Dear colleague,

An orbital doublet on a fourfold axis can lower its energy along either of two distortions. Two stabilisation energies decide which one wins, how high the barrier between the equivalent distorted shapes is, and how much the other vibration softens. I derive these results for you below, then the overlap between the two wells, and finally put in numbers for a model of the allene cation.

## 1. Premises

**Geometry.** The reference configuration has the point group $D_{2d}$. The fourfold improper axis is $z$, and $x$ and $y$ lie along the two twofold axes perpendicular to it. The group is generated by

$$S_4:(x,y,z)\to(-y,x,-z),\qquad C_2':(x,y,z)\to(x,-y,-z).$$

Applying $C_2'$ and then $S_4$ gives the reflection $\sigma_d:(x,y,z)\to(y,x,z)$.

**Electrons.** I keep one doublet of species $E$, with real orthonormal states $|x\rangle$ and $|y\rangle$ that transform like $x$ and $y$. Other electronic states and spin-dependent terms are left out, so the electronic Hamiltonian is a real symmetric $2\times2$ matrix $W$. The basis is diabatic: the nuclear kinetic energy is taken not to act on $|x\rangle$ and $|y\rangle$.

**Nuclei.** I keep two coordinates, $Q_1$ of species $b_1$ and $Q_2$ of species $b_2$. Each runs over the real line and vanishes at the reference configuration. Both change sign under $S_4$. Under $C_2'$, $Q_1$ is unchanged and $Q_2$ changes sign. With constant masses $M_1$ and $M_2$, the full Hamiltonian is

$$H=-\frac{\hbar^2}{2M_1}\frac{\partial^2}{\partial Q_1^2}-\frac{\hbar^2}{2M_2}\frac{\partial^2}{\partial Q_2^2}+W(Q_1,Q_2).$$

**Expansion.** $W$ is expanded through second order in the coordinates, with positive force constants. The zero of energy is the electronic energy of the doublet at the reference configuration.

These four premises set the range of validity of what follows.

## 2. The matrix that symmetry allows

In the basis $(|x\rangle,|y\rangle)$, any Hermitian matrix is a real combination of the unit matrix and the Pauli matrices

$$\tau_x=\begin{pmatrix}0&1\\1&0\end{pmatrix},\quad \tau_y=\begin{pmatrix}0&-i\\i&0\end{pmatrix},\quad \tau_z=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.$$

The two generators act on the doublet through

$$D(S_4)=\begin{pmatrix}0&-1\\1&0\end{pmatrix},\qquad D(C_2')=\tau_z,$$

and a matrix $\tau$ goes over into $D\tau D^{T}$. Multiplying out, you find that each Pauli matrix returns to itself up to a sign. The table lists these signs together with those of the monomials in $Q_1$ and $Q_2$ through second order.

| Matrix | Monomials | $S_4$ | $C_2'$ | Species |
|---|---|---|---|---|
| $\mathbf 1$ | $1,\ Q_1^2,\ Q_2^2$ | $+$ | $+$ | $A_1$ |
| $\tau_y$ | $Q_1Q_2$ | $+$ | $-$ | $A_2$ |
| $\tau_z$ | $Q_1$ | $-$ | $+$ | $B_1$ |
| $\tau_x$ | $Q_2$ | $-$ | $-$ | $B_2$ |

The Hamiltonian must be unchanged when electrons and nuclei are transformed together. Each term of $W$ is therefore a matrix multiplied by a monomial from the same row. The $A_2$ row drops out, because $\tau_y$ is imaginary and $W$ is real. The constant term vanishes by the choice of energy zero. What remains is

$$W=U\,\mathbf 1-F_1Q_1\tau_z-F_2Q_2\tau_x,\qquad U=\tfrac12\left(K_1Q_1^2+K_2Q_2^2\right).\tag{1}$$

This is the most general form through second order in these two coordinates. I choose the positive direction of each coordinate so that $F_1\ge0$ and $F_2\ge0$. Every term in (1) is invariant by itself, so symmetry imposes no relation between $F_1$ and $F_2$, or between $K_1$ and $K_2$. The problem is accordingly called $E\otimes(b_1+b_2)$.

For each mode I define a displacement, a stabilisation energy and a frequency:

$$a_i=\frac{F_i}{K_i},\qquad E_i=\frac{F_i^2}{2K_i}=\tfrac12K_ia_i^2=\tfrac12F_ia_i,\qquad \omega_i=\sqrt{\frac{K_i}{M_i}}.\tag{2}$$

In Sections 3 to 6 both couplings are taken to be nonzero.

## 3. The two sheets

Introduce an energy $\rho\ge0$ and an angle $\theta$ by

$$F_1Q_1=\rho\cos\theta,\qquad F_2Q_2=\rho\sin\theta.\tag{3}$$

Then $W=U\,\mathbf 1-\rho\,(\tau_z\cos\theta+\tau_x\sin\theta)$. By the angle-difference formulas, the matrix in brackets has the eigenvalues $+1$ and $-1$ on the respective states

$$|l\rangle=\cos\tfrac\theta2\,|x\rangle+\sin\tfrac\theta2\,|y\rangle,\qquad |u\rangle=-\sin\tfrac\theta2\,|x\rangle+\cos\tfrac\theta2\,|y\rangle.\tag{4}$$

The lower state $|l\rangle$ thus has the energy $V_-=U-\rho$, and the upper state $|u\rangle$ has $V_+=U+\rho$. The adiabatic surfaces are

$$V_\pm=\tfrac12\left(K_1Q_1^2+K_2Q_2^2\right)\pm\sqrt{F_1^2Q_1^2+F_2^2Q_2^2}.\tag{5}$$

Their separation $2\rho$ vanishes at the origin and nowhere else, and it grows linearly along every ray from there. The origin is therefore a conical intersection, and the contours of constant separation are ellipses. Since $U$ is quadratic and $\rho$ is linear along a ray, $V_-$ initially falls in every direction. The symmetric configuration is unstable on the lower sheet, which is the Jahn–Teller effect for this doublet. The upper sheet is positive away from the origin and has its lowest point at the tip of the cone.

## 4. Minima and saddles

Away from the origin, $\partial\rho/\partial Q_i=F_i^2Q_i/\rho$. With $F_i^2=2K_iE_i$ from (2), the gradient of the lower sheet is

$$\frac{\partial V_-}{\partial Q_i}=K_iQ_i\left(1-\frac{2E_i}{\rho}\right),\qquad i=1,2.\tag{6}$$

At a stationary point, each mode must have either $Q_i=0$ or $\rho=2E_i$. If both coordinates were nonzero, we would need $\rho=2E_1=2E_2$. For $E_1\ne E_2$ the stationary points consequently lie on the axes.

On the $Q_1$ axis, $\rho=F_1|Q_1|=2E_1$ gives $Q_1=\pm a_1$. There $U=E_1$, and the energy is $E_1-2E_1=-E_1$. The same argument holds on the other axis, so there are four stationary points:

$$V_-(\pm a_1,0)=-E_1,\qquad V_-(0,\pm a_2)=-E_2.\tag{7}$$

To classify them, differentiate (6) once more and use $\rho^2=F_1^2Q_1^2+F_2^2Q_2^2$:

$$\frac{\partial^2V_-}{\partial Q_1^2}=K_1-\frac{F_1^2F_2^2Q_2^2}{\rho^3},\qquad \frac{\partial^2V_-}{\partial Q_2^2}=K_2-\frac{F_1^2F_2^2Q_1^2}{\rho^3},$$

$$\frac{\partial^2V_-}{\partial Q_1\partial Q_2}=\frac{F_1^2F_2^2Q_1Q_2}{\rho^3}.$$

The mixed derivative vanishes on both axes, so the two diagonal derivatives are the principal curvatures there. At $(\pm a_1,0)$ we have $F_1^2Q_1^2=\rho^2$ and $\rho=2E_1$. The curvature along $Q_1$ is $K_1$, and the transverse curvature is

$$K_\perp=K_2-\frac{F_2^2}{2E_1}=K_2\left(1-\frac{E_2}{E_1}\right).\tag{8}$$

Exchanging the indices gives the curvatures at the other pair of points.

| Point | Energy | Curvature along $Q_1$ | Curvature along $Q_2$ | $V_+-V_-$ |
|---|---|---|---|---|
| $(\pm a_1,0)$ | $-E_1$ | $K_1$ | $K_2(1-E_2/E_1)$ | $4E_1$ |
| $(0,\pm a_2)$ | $-E_2$ | $K_1(1-E_1/E_2)$ | $K_2$ | $4E_2$ |

The two brackets have opposite signs. **The two minima lie along the mode with the larger $E_i$, and the two points along the other mode are saddles.** From here on I take $E_1>E_2$. Because (5) is symmetric in the indices, you obtain the surface for the opposite case by exchanging them.

A distorted shape keeps those operations that leave its nonzero coordinate unchanged. Along $Q_1$ these are the identity and the three twofold rotations, which form $D_2$. Along $Q_2$ they are the identity, the twofold rotation about $z$ and the two reflections, which form $C_{2v}$. In either case $S_4$ carries one member of the pair into the other.

The frequencies of small oscillations on the lower sheet about a minimum are $\omega_1$ and

$$\omega_\perp=\sqrt{\frac{K_\perp}{M_2}}=\omega_2\sqrt{1-\frac{E_2}{E_1}}.\tag{9}$$

The weaker mode thus leaves the position and depth of the wells unchanged, but it shows up in their transverse frequency.

## 5. The barrier

First I check that nothing lies below the two minima. From (3), $\rho=F_1Q_1\cos\theta+F_2Q_2\sin\theta$. Inserting this in $V_-=U-\rho$ and completing both squares gives

$$V_-=\tfrac12K_1(Q_1-a_1\cos\theta)^2+\tfrac12K_2(Q_2-a_2\sin\theta)^2-E_1\cos^2\theta-E_2\sin^2\theta.$$

The squares are non-negative, so $V_-\ge-E_1$, and the minima are global.

I define the barrier as the least height above $-E_1$ that a continuous path from one minimum to the other must reach. Any such path crosses the line $Q_1=0$. On that line

$$V_-=\tfrac12K_2\left(|Q_2|-a_2\right)^2-E_2\ge-E_2,$$

so the barrier is at least $E_1-E_2$.

To show that this height suffices, follow the ellipse $Q_1=a_1\cos t$, $Q_2=a_2\sin t$ from $t=0$ to $t=\pi$. Write $\bar E=E_1\cos^2t+E_2\sin^2t$. On the ellipse $U=\bar E$ and $\rho=2\sqrt{E_1^2\cos^2t+E_2^2\sin^2t}$. The expression under this root equals $\bar E^2+(E_1-E_2)^2\sin^2t\cos^2t$, so

$$V_-=\bar E-2\sqrt{\bar E^2+(E_1-E_2)^2\sin^2t\cos^2t}\;\le\;-\bar E\;\le\;-E_2.\tag{10}$$

The path never rises above $-E_2$, and it reaches that value at the saddle, $t=\pi/2$. The two bounds coincide, and the barrier is

$$\Delta=E_1-E_2.\tag{11}$$

The straight path along $Q_1$ passes through the cone and climbs the full $E_1$. Going round the cone saves the energy $E_2$.

Combining (8), (9) and (11) gives you a relation that contains neither coupling constant:

$$\frac{\Delta}{E_1}=\frac{K_\perp}{K_2}=\left(\frac{\omega_\perp}{\omega_2}\right)^2.\tag{12}$$

The barrier and the transverse curvature vanish together as $E_2$ approaches $E_1$. At $E_1=E_2$, equation (10) gives $V_-=-E_1$ all round the ellipse. The wells then merge into a continuous trough, even if $K_1\ne K_2$.

## 6. The electronic states along the way

At the minimum $(a_1,0)$ the angle is $\theta=0$, and (4) gives $|l\rangle=|x\rangle$. At the saddles $\theta=\pm\pi/2$, and the state is $(|x\rangle\pm|y\rangle)/\sqrt2$. At the other minimum $\theta=\pm\pi$, and the state is $\pm|y\rangle$, the sign depending on which saddle the path has crossed. The two wells therefore carry orthogonal electronic states, and a full circuit of the cone reverses the sign of the real adiabatic state.

Differentiating (4) gives the non-adiabatic coupling $\langle u|\partial l/\partial Q_i\rangle=\tfrac12\,\partial\theta/\partial Q_i$. With $\tan\theta=F_2Q_2/F_1Q_1$, its components are

$$\Big\langle u\Big|\frac{\partial l}{\partial Q_1}\Big\rangle=-\frac{F_1F_2Q_2}{2\rho^2},\qquad \Big\langle u\Big|\frac{\partial l}{\partial Q_2}\Big\rangle=\frac{F_1F_2Q_1}{2\rho^2}.\tag{13}$$

At a minimum the first component vanishes, and the second has the magnitude $F_2/4E_1$. A small transverse displacement thus mixes in the upper state with an amplitude of magnitude $F_2|Q_2|/4E_1$, which is the off-diagonal element of (1) divided by the gap. In second-order perturbation theory this mixing lowers the energy by $F_2^2Q_2^2/4E_1$. The curvature then falls by $F_2^2/2E_1$, in agreement with (8). The softening is the result of mixing with the upper sheet.

## 7. The overlap of the wells for $F_2=0$

Now set $F_2=0$ and include the nuclear motion. The matrix (1) is diagonal at every geometry, so $H$ separates into one block for $|x\rangle$ and one for $|y\rangle$, without any adiabatic approximation. Completing the square in each block gives

$$W_{xx}=\tfrac12K_1(Q_1-a_1)^2+\tfrac12K_2Q_2^2-E_1,$$

$$W_{yy}=\tfrac12K_1(Q_1+a_1)^2+\tfrac12K_2Q_2^2-E_1.$$

These are two harmonic oscillators displaced in opposite directions. Both have the levels

$$\hbar\omega_1\left(n_1+\tfrac12\right)+\hbar\omega_2\left(n_2+\tfrac12\right)-E_1,\qquad n_1,n_2=0,1,2,\dots$$

Define the oscillator lengths by $\ell_i^2=\hbar/M_i\omega_i=\hbar\omega_i/K_i$. The normalised ground state of the first mode, centred at $Q_1=b$, is

$$\chi_b(Q_1)=(\pi\ell_1^2)^{-1/4}\exp\left[-\frac{(Q_1-b)^2}{2\ell_1^2}\right].$$

With $\phi_0(Q_2)$ the ground state of the second mode, the two lowest vibronic states are

$$\Psi_x=\chi_{a_1}\,\phi_0\,|x\rangle,\qquad \Psi_y=\chi_{-a_1}\,\phi_0\,|y\rangle.$$

For two Gaussians centred at $b$ and $b'$, use the identity

$$(Q_1-b)^2+(Q_1-b')^2=2\left(Q_1-\frac{b+b'}{2}\right)^2+\frac{(b-b')^2}{2}.$$

The integral over the first term cancels the normalisation factor, and the second term leaves

$$\int_{-\infty}^{\infty}\chi_b\,\chi_{b'}\,dQ_1=\exp\left[-\frac{(b-b')^2}{4\ell_1^2}\right].\tag{14}$$

For the two wells $b-b'=2a_1$, and $a_1^2/\ell_1^2=K_1a_1^2/\hbar\omega_1=2E_1/\hbar\omega_1$. **The vibrational ground states of the two wells therefore overlap by**

$$S=\exp\left(-\frac{2E_1}{\hbar\omega_1}\right).\tag{15}$$

This is the overlap of the nuclear factors. The complete states $\Psi_x$ and $\Psi_y$ are orthogonal, because $\langle x|y\rangle=0$. You can reach $S$ in two ways.

**Through a splitting.** Add a static perturbation that acts on the electronic doublet and does not depend on the coordinates. Within the pair $(\Psi_x,\Psi_y)$, its diagonal elements are multiplied by the norm of a vibrational function, which is 1. Its off-diagonal elements are multiplied by $S$. To first order in the strength $w$, a perturbation $w\tau_z$ splits the ground level by $2|w|$, whereas $w\tau_x$ or $w\tau_y$ splits it by $2|w|S$. In this role $S$ is called the Ham reduction factor.

**Through an intensity.** Suppose you reach the doublet from the vibrational ground state of a nondegenerate electronic state that has the potential $U$ and the same masses. Suppose also that the electronic transition amplitudes do not depend on the coordinates. The line strengths are then proportional to squared vibrational overlaps, which sum to 1 in each block by completeness. Equation (14) with $b=\pm a_1$ and $b'=0$ gives the fraction of the total strength in the lowest line:

$$p_0=\exp\left(-\frac{E_1}{\hbar\omega_1}\right),\qquad\text{so that}\qquad S=p_0^2.\tag{16}$$

## 8. The ground level stays degenerate

Restoring $F_2$ connects the two blocks, but it produces no tunnelling splitting. Let $\Pi_i$ be the operator that reverses the sign of $Q_i$, and define

$$A=\tau_z\Pi_2,\qquad B=\tau_x\Pi_1.$$

These are the operations $C_2'$ and $\sigma_d$ acting on electrons and nuclei together. Conjugation by $A$ reverses both $\tau_x$ and $Q_2$, and conjugation by $B$ reverses both $\tau_z$ and $Q_1$. Each leaves (1) and the kinetic energy unchanged, so both commute with $H$. They also satisfy $A^2=B^2=1$ and $AB=-BA$.

Choose an eigenstate $\Psi$ of $H$ that is also an eigenstate of $A$. Then $B\Psi$ has the same energy and the opposite eigenvalue of $A$, so it is orthogonal to $\Psi$. Every vibronic level of $H$ is therefore at least doubly degenerate, for any $F_1$ and $F_2$. Within our premises, you will find no doublet splitting from which to read off $\Delta$ unless a perturbation breaks the symmetry.

## 9. Numbers for a model of the allene cation

To model the $\tilde X\,{}^2E$ state, take a linear C–C–C skeleton along $z$ with two equivalent CH₂ groups in the perpendicular planes $x=y$ and $x=-y$. This frame has $D_{2d}$ symmetry. Twisting the end groups against each other preserves the twofold axes and destroys the mirror planes, so the twist angle serves as $Q_1$. Lengthening one C–C bond while shortening the other preserves the mirror planes and destroys the perpendicular twofold axes, so this stretch serves as $Q_2$.

In the dimensionless coordinates $q_i=Q_i/\ell_i$, the elastic energies are $\tfrac12\hbar\omega_iq_i^2$ and the coupling constants become energies, $f_i=F_i\ell_i$. Equation (2) then reads

$$E_i=\frac{f_i^2}{2\hbar\omega_i},\qquad \frac{a_i}{\ell_i}=\frac{f_i}{\hbar\omega_i}.$$

For the twist I assume $\hbar\omega_1$ = 100 meV and $f_1$ = 250 meV. For the stretch I assume $\hbar\omega_2$ = 250 meV and $f_2$ = 300 meV. The results below belong to this model and are not measured properties of the ion.

| Quantity | Formula | Value |
|---|---|---|
| Stabilisation by the twist | $E_1$ | 312.5 meV |
| Stabilisation by the stretch | $E_2$ | 180.0 meV |
| Position of the minima | $a_1/\ell_1$ | 2.50 |
| Position of the saddles | $a_2/\ell_2$ | 1.20 |
| Barrier | $E_1-E_2$ | 132.5 meV |
| Transverse curvature at a minimum, relative to $K_2$ | $1-E_2/E_1$ | 0.424 |
| Twist curvature at a saddle, relative to $K_1$ | $1-E_1/E_2$ | −0.736 |
| Transverse quantum | $\hbar\omega_\perp$ | 163 meV |
| Gap between the sheets at a minimum | $4E_1$ | 1.25 eV |
| Gap between the sheets at a saddle | $4E_2$ | 0.720 eV |

Although $f_2$ is larger than $f_1$, the larger vibrational quantum of the stretch makes $E_2$ smaller than $E_1$. The model therefore has two twisted $D_2$ minima, connected through two $C_{2v}$ saddles with unequal C–C bonds.

The energy $V_-$ of the lower sheet, from (10), is plotted once round the ellipse $Q_1=a_1\cos t$, $Q_2=a_2\sin t$ at fixed $E_1$ = 312.5 meV, for the model's $E_2$ = 180.0 meV and for $E_2=E_1/4$ and $E_2=E_1$. You see that the minima at $t=0$ and $\pi$ stay at $-E_1$, while the saddles at $t=\pi/2$ and $3\pi/2$ lie at $-E_2$ and sink as $E_2$ grows. The barrier is 132.5 meV in the model and vanishes at $E_2=E_1$, where the wells merge into a flat trough.

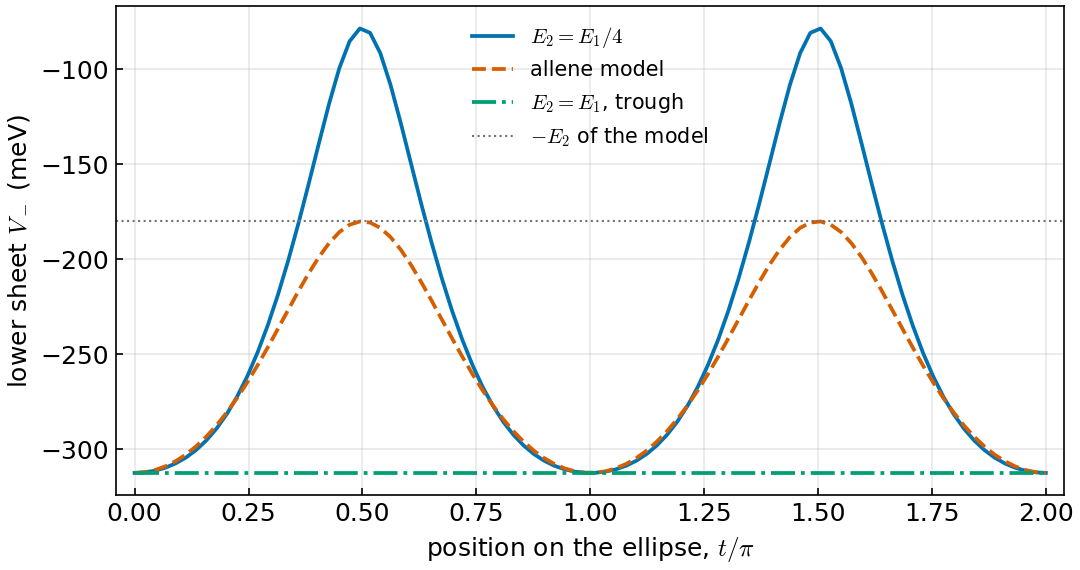

To turn the displacement into an angle, give each hydrogen atom the mass $m_{\mathrm H}$ = 1.008 amu and an assumed distance $d$ = 0.9 Å from the axis. Each end group has the moment of inertia $2m_{\mathrm H}d^2$, and the two groups turn by $+Q_1/2$ and $-Q_1/2$. Their kinetic energies add up to $\tfrac12m_{\mathrm H}d^2\dot Q_1^2$, so $M_1=m_{\mathrm H}d^2$. The oscillator length $\ell_1$ is then an angle of 13.0°, and the minima are twisted by ±32.4° from the perpendicular arrangement.

Finally, switch off the stretch coupling, as Section 7 requires. With $E_1/\hbar\omega_1$ = 3.125, the lowest line carries the fraction $p_0$ = 0.0439 of the band strength, and the vibrational ground states of the two twisted wells overlap by $S$ = 0.00193.